# Oral examination: drain current and channel potential

The device is an n-channel thin-film transistor with rough typical values for amorphous indium-gallium-zinc oxide. The curves come from an ideal model: constant mobility, lossless contacts, and mobile charge proportional to the local overdrive. $V_{ov}$ is the gate voltage beyond threshold, $V_D$ the drain voltage and $V_m$ the channel voltage at the midpoint, as a Kelvin probe would map it.

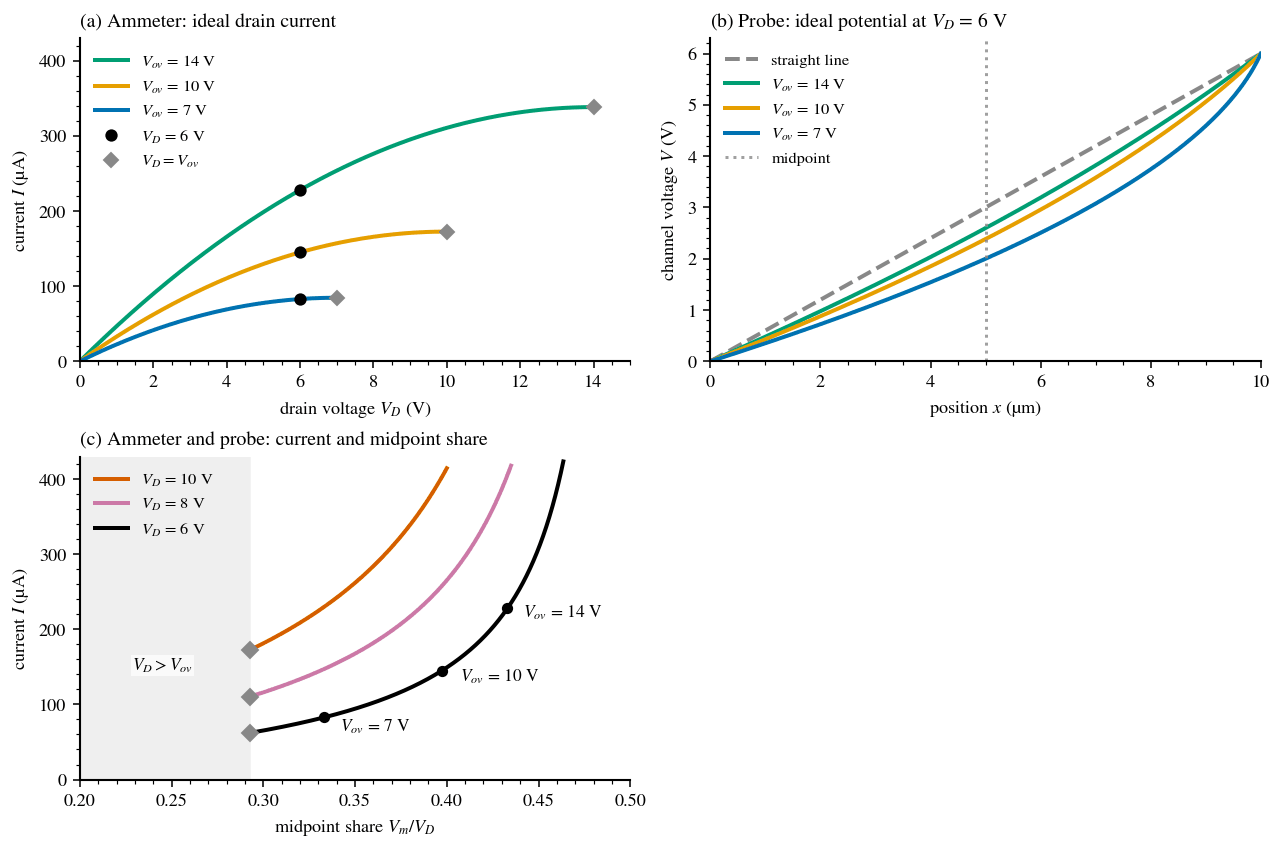

**Examiner:** Keep the drain at 6 V and raise the current with the gate. What happens to the potential profile?

**Student:** It bends more. A larger current should distort the potential more strongly.

**Examiner:** Rank the black dots in (a), then the coloured curves where they cross the dotted line in (b).

**Student:** The colours come in the same order. The largest current belongs to the profile nearest the straight line, so I had it backwards. With more overdrive, the same 6 V removes a smaller fraction of the charge towards the drain, and the field is more uniform.

**Examiner:** Is there an experiment in which more current does go with more bending?

**Student:** Yes, with the gate fixed. In (c), go from the dot labelled $V_{ov}=10$ V to the diamond on the $V_D=10$ V curve, which has the same overdrive. The current rises while the midpoint share falls.

**Examiner:** Now suppose the threshold is unknown. Find the mobility from the pink curve at a share of 0.40.

**Student:** Constant current makes the square of the local overdrive linear in position, so the share $p=V_m/V_D$ fixes $V_{ov}/V_D$. Eliminating $V_{ov}$ gives

$$I=K V_D^2\,\frac{p(1-p)}{1-2p},\qquad K=\frac{W\mu C}{L}.$$

Here the factor multiplying $K$ is $64\times0.24/0.20=76.8\ \mathrm{V^2}$. I divide the current I read at that point by this. With width over length $W/L=10$ and gate capacitance $C=34.5\ \mathrm{nF/cm^2}$, the mobility $\mu$ comes out close to $10\ \mathrm{cm^2/Vs}$.

**Examiner:** Why not use a diamond?

**Student:** There the model's charge vanishes at the drain, and its charge law fails.

**Examiner:** Then take the middle black dot in (c) and add 1 kΩ at each contact. The current drops to 138 µA and the share becomes 0.406. Where does the dot go?

**Student:** Down and to the right, off the black curve. The formula now gives

$$K=\frac{138\times0.188}{36\times0.406\times0.594}=2.99\ \mathrm{\mu A/V^2}$$

instead of 3.45. The current fell by 5%, but the inferred mobility falls by 13%, because the shifted share also makes the overdrive look larger.

**Examiner:** How would you catch that?

**Student:** With the rest of the probe map. The contacts appear as voltage steps at its two ends, and I would fit the channel between them.